SUBCONFORMAL DEPOSITION FROM REACTANT DEPLETION IN A TRENCH

Conventions
- Trench: width w, depth h, long in the third direction. Height y runs upward from the floor (y = 0) to the mouth (y = h). The coordinate x runs across the gap, from −w/2 to w/2.
- One dissolved metal species with diffusivity D and concentration c. It moves by diffusion alone.
- Walls and floor are metal at one uniform potential. Deposition is first order: moles deposited per area and time = k c, with the same k (a velocity) on walls and floor.
- The concentration at the mouth is held at c_m.
- R is the deposition rate on the floor divided by the rate on the wall at the mouth. Since k is common to both, R = c(0)/c_m. "Subconformal" means R < 1.

PROBLEM 1. The balance along the depth

Derive the steady equation for the concentration averaged across the gap. State where an approximation enters.

Solution.
Steady diffusion in the gap: ∂²c/∂x² + ∂²c/∂y² = 0.

Average over x from −w/2 to w/2 and write c̄(y) for the mean:

D c̄″ + (D/w) [∂c/∂x at w/2 − ∂c/∂x at −w/2] = 0.

Each wall consumes k c_wall, so −D ∂c/∂x = k c_wall at x = w/2, and the opposite sign holds at x = −w/2. Hence

D c̄″ = (2k/w) c_wall.

No approximation so far. Now replace c_wall by c̄ and drop the bar:

c″ = q² c, q² = 2k/(D w).

The factor 2 counts the two walls. The length 1/q is the distance over which wall consumption changes the concentration. Problem 5 tests the replacement.

PROBLEM 2. The floor-to-mouth ratio

Solve the equation of Problem 1 with a reacting floor and find R.

Solution.
At the floor, the downward diffusive flux D c′(0) equals the consumption:

D c′(0) = k c(0).

The general solution is a combination of cosh(qy) and sinh(qy). The value at y = 0 fixes the first coefficient as c(0). The slope fixes the second as k c(0)/(D q). With

s = k/(D q),

the profile is

c(y) = c(0) [cosh(qy) + s sinh(qy)].

Set p = q h = h √(2k/(D w)). Then k = D w p²/(2h²), and

s = k h/(D p) = p w/(2h).

Putting y = h gives c_m = c(0) [cosh p + s sinh p], therefore

R = 1 / [cosh p + (p w/(2h)) sinh p].

The cosh term belongs to the walls. The sinh term carries the consumption by the floor: with an inert floor, c′(0) = 0 and the ratio of concentrations would be 1/cosh p.

Two relations for later use: s² = k w/(2D) and p s = k h/D.

PROBLEM 3. Supply through the mouth

Find the flux entering the mouth. Confirm that it equals the total consumption, and obtain the deposition rate averaged over walls and floor.

Solution.
Differentiate the profile at y = h:

D c′(h) = D q c(0) [sinh p + s cosh p].

The inflow per unit trench length is w times this. The consumption has two parts.

Walls: 2k ∫₀ʰ c dy = (2k/q) c(0) [sinh p + s (cosh p − 1)].
Since 2k = D w q², the prefactor 2k/q is D w q.

Floor: k w c(0) = D w q s c(0).

In the sum, the terms −s and +s cancel:

walls + floor = D w q c(0) [sinh p + s cosh p] = inflow.

The metal surface per unit length is 2h + w. Dividing the inflow by k c_m (2h + w), and using D q/k = 1/s, gives the mean rate relative to the mouth rate:

M = {w/[s(2h + w)]} · (sinh p + s cosh p)/(cosh p + s sinh p).

M measures the metal delivered to the whole trench; R measures the worst-supplied place, because c rises monotonically from floor to mouth.

PROBLEM 4. Bounds, limits and trends

(a) Show that R < 1 for k > 0.
(b) Enclose R between two algebraic expressions.
(c) Find the form for a deep trench.
(d) How does R change with k, and with w at fixed h, k and D?

Solution.
(a) For p > 0, cosh p > 1 and s sinh p > 0. The denominator of R exceeds 1.

(b) Apply the balance to the part of the trench below height y:

D w c′(y) = k w c(0) + 2k ∫₀ʸ c dy.

All concentrations on the right lie between c(0) and c_m. So D w c′(y) lies between k c(0)(w + 2y) and k c_m (w + 2y). Integrate from 0 to h and define

ε = k h (h + w)/(D w).

Then ε c(0) ≤ c_m − c(0) ≤ ε c_m. Dividing by c(0) on the left and by c_m on the right,

1 − ε ≤ R ≤ 1/(1 + ε).

As ε → 0 both bounds give R = 1 − ε to first order. The closed form agrees: its expansion at fixed w/h is 1 − p²(1/2 + w/(2h)), and p²(1/2 + w/(2h)) = ε.

(c) Write the hyperbolic functions as exponentials:

R = 2e^(−p) / [1 + s + (1 − s) e^(−2p)].

For p → ∞ at fixed s this approaches 2e^(−p)/(1 + s). Since s does not contain h, each further depth 1/q then divides R by e.

(d) At fixed w, h and D, p grows with k. Both cosh p and p sinh p grow with p, so R falls as k rises.

For the width, write

1/R = cosh(qh) + (k/D) sinh(qh)/q,

sinh(qh)/q = ∫₀ʰ cosh(qy) dy.

Both terms grow with q. At fixed k and D, q grows as w shrinks. A narrower trench of the same depth therefore has a smaller R.

PROBLEM 5. Testing the average across the gap

Find a solution of the two-dimensional problem that is a product of a function of x and a function of y. Compare its floor-to-mouth ratio with R.

Solution.
Try c = cos(βx) f(y). Laplace's equation requires f″ = β² f. The wall condition at x = w/2 is

D β sin(βw/2) = k cos(βw/2).

With θ = βw/2 this becomes

θ tan θ = k w/(2D) = s².

Take the root with 0 < θ < π/2, for which c is positive across the gap. The floor condition D f′(0) = k f(0) holds at every x, since cos(βx) is a common factor. Thus f has the form found in Problem 2, with q replaced by β:

R₂ = 1/[cosh(βh) + (k/(Dβ)) sinh(βh)].

This solves the two-dimensional problem when the mouth concentration is proportional to cos(βx). R₂ compares floor and mouth at equal x; it also compares their means over x.

Size of the difference: the mean of cos(βx) over the gap is sin θ/θ, and the wall value is cos θ. Hence

c_wall/c̄ = θ/tan θ = θ²/s².

Expanding θ tan θ = θ² + θ⁴/3 + … = s² gives θ² = s² − s⁴/3 + …, so

c_wall/c̄ = 1 − s²/3 + ….

The small parameter of the average is therefore s² = k w/(2D).

Direction of the difference: tan θ > θ gives θ² < s². Since β = 2θ/w and q = 2s/w, it follows that β < q. By the argument of Problem 4(d), R₂ > R. For this mouth profile, the averaged formula gives the lower ratio.

PROBLEM 6. Settling of the profile

The walls are held in place and the profile is disturbed. How fast does the slowest disturbance decay?

Solution.
Let u(y,t) be the deviation from the steady averaged profile. It obeys

∂u/∂t = D ∂²u/∂y² − D q² u,

with u(h) = 0 and D u′(0) = k u(0).

Try u = sin[μ(h − y)] e^(−t/τ). The equation gives

1/τ = D (μ² + q²).

The floor condition gives −D μ cos(μh) = k sin(μh). With m = μh,

m cos m + (k h/D) sin m = 0.

The smallest positive root lies between π/2 and π: the left side is positive for 0 < m ≤ π/2 and equals −π at m = π. Solutions with sinh[ν(h − y)], or linear in h − y, would need a negative k at the floor, so they are absent. The smallest root gives the slowest decay. Since m > π/2,

τ < 4h²/(π² D).

The steady profile may be used at each instant when the gap width changes by a small fraction during τ. Problem 7 evaluates that fraction.

PROBLEM 7. Gold in a grating trench

A gold sulfite bath fills an X-ray grating trench with w = 2 µm and h = 20 µm. Walls and floor carry a metal seed. The mouth concentration of dissolved gold is c_m = 50 mol/m³. The cathodic current density on the wall at the mouth has magnitude i_m = 10 A/m².

Model: all gold is carried by one gold(I) complex, each deposited atom takes one electron, and all current deposits gold. The diffusivity is assumed to be D = 5 × 10⁻¹⁰ m²/s, and the molar volume of the deposit is assumed to be Ω = 10 cm³/mol.

Find R and M, test the two approximations, and decide whether the trench fills without a void.

Solution.
Rate constant. One electron per atom gives i_m = F k c_m, with F the Faraday constant:

k = i_m/(F c_m) = 2.07 × 10⁻⁶ m/s.

Ratio. From Problem 2,

p = h √(2k/(D w)) = 1.29,
s = p w/(2h) = 0.0644,
R = 1/(cosh p + s sinh p) = 0.486.

The initial current density on the floor is R i_m = 4.86 A/m². The mean over walls and floor, relative to the mouth, is M = 0.647.

Bounds. Problem 4(b) gives ε = 0.912, hence 0.0879 ≤ R ≤ 0.523. The computed R lies inside.

Average across the gap. The root of θ tan θ = s² is θ = 0.0643. It gives R₂ = 0.48626 against R = 0.48590, a relative difference of 0.074 %.

Settling. The root of Problem 6 is m = 1.62, so τ = 0.187 s. At the mouth each wall advances at the speed Ω i_m/F = 1.04 nm/s. The two walls meet there after

t_c = (w/2) F/(Ω i_m) = 965 s.

During τ the mouth narrows by the fraction τ/t_c = 1.9 × 10⁻⁴, which is below one thousandth. The profile thus settles at nearly constant width when the trench starts to fill.

Dependence on current density and width. At the same c_m, width and depth:

i_m (A/m²) | p | R
3 | 0.705 | 0.777
10 | 1.29 | 0.486
30 | 2.23 | 0.192

A trench of width 1 µm with the same depth and k has R = 0.302, smaller than the value for the wider trench, as Problem 4(d) requires.

Void. During filling the width depends on height. For gently sloping walls, the averaged balance becomes

D (w c′)′ = 2k c,

with D c′(0) = k c(0) at the current floor. The product w c′ is positive at the floor and grows upward. Therefore c stays below c_m at every point under the mouth.

Let c_m and k stay constant, and count wall growth perpendicular to the original wall. At time t_c the walls have grown by w/2 at the mouth and by less than w/2 below it. The floor has risen by less than w/2, which is less than h. The mouth closes over an open space: the model trench contains a void.

PROBLEM 8. Current density for a required ratio

For the trench, concentration and assumed parameters of Problem 7, find the largest i_m for which the initial ratio is at least R* = 0.9. Give the closing time of the mouth. Does the lower current density remove the void?

Solution.
R falls as k rises, by Problem 4(d). The limiting case is therefore R = R*:

cosh p + (w/(2h)) p sinh p = 1/R*.

The positive root is p* = 0.445. Inverting the definition of p,

k* = p*² D w/(2h²) = 2.48 × 10⁻⁷ m/s,
i* = F k* c_m = 1.20 A/m².

Algebraic check with the bounds of Problem 4(b):
- ε ≤ 1 − R* suffices for R ≥ R*. It corresponds to i_m ≤ 1.10 A/m².
- ε ≤ 1/R* − 1 is necessary. It corresponds to i_m ≤ 1.22 A/m².

The value i* lies between them.

The initial ratio R is plotted against i_m together with its two algebraic bounds, for w = 2 µm, h = 20 µm, c_m = 50 mol/m³ and D = 5 × 10⁻¹⁰ m²/s. The three curves merge at low current density and separate as i_m rises. The lower bound crosses R* = 0.9 just before i*, the upper bound just after it.

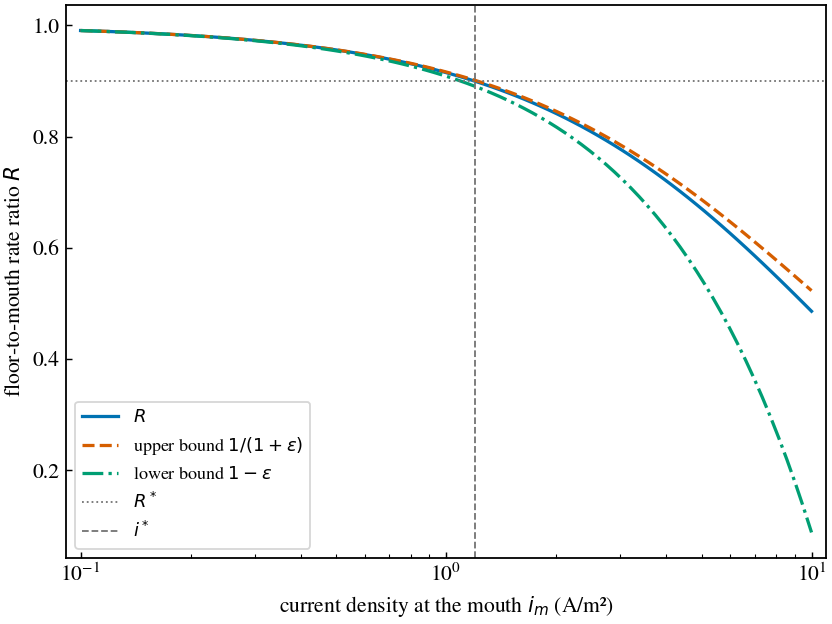

At i* the mouth closes after (w/2) F/(Ω i*) = 8060 s, compared with 965 s in Problem 7. The product i_m t_c = (w/2) F/Ω is fixed by the width and the molar volume, so the closing time grows in inverse proportion to the current density.

The void argument of Problem 7 used k > 0 and no particular value of k. It therefore holds at i* as well. Lowering the current density brings R closer to 1, but with equal k on walls and floor, diffusion from the mouth does not make the floor grow faster than the mouth.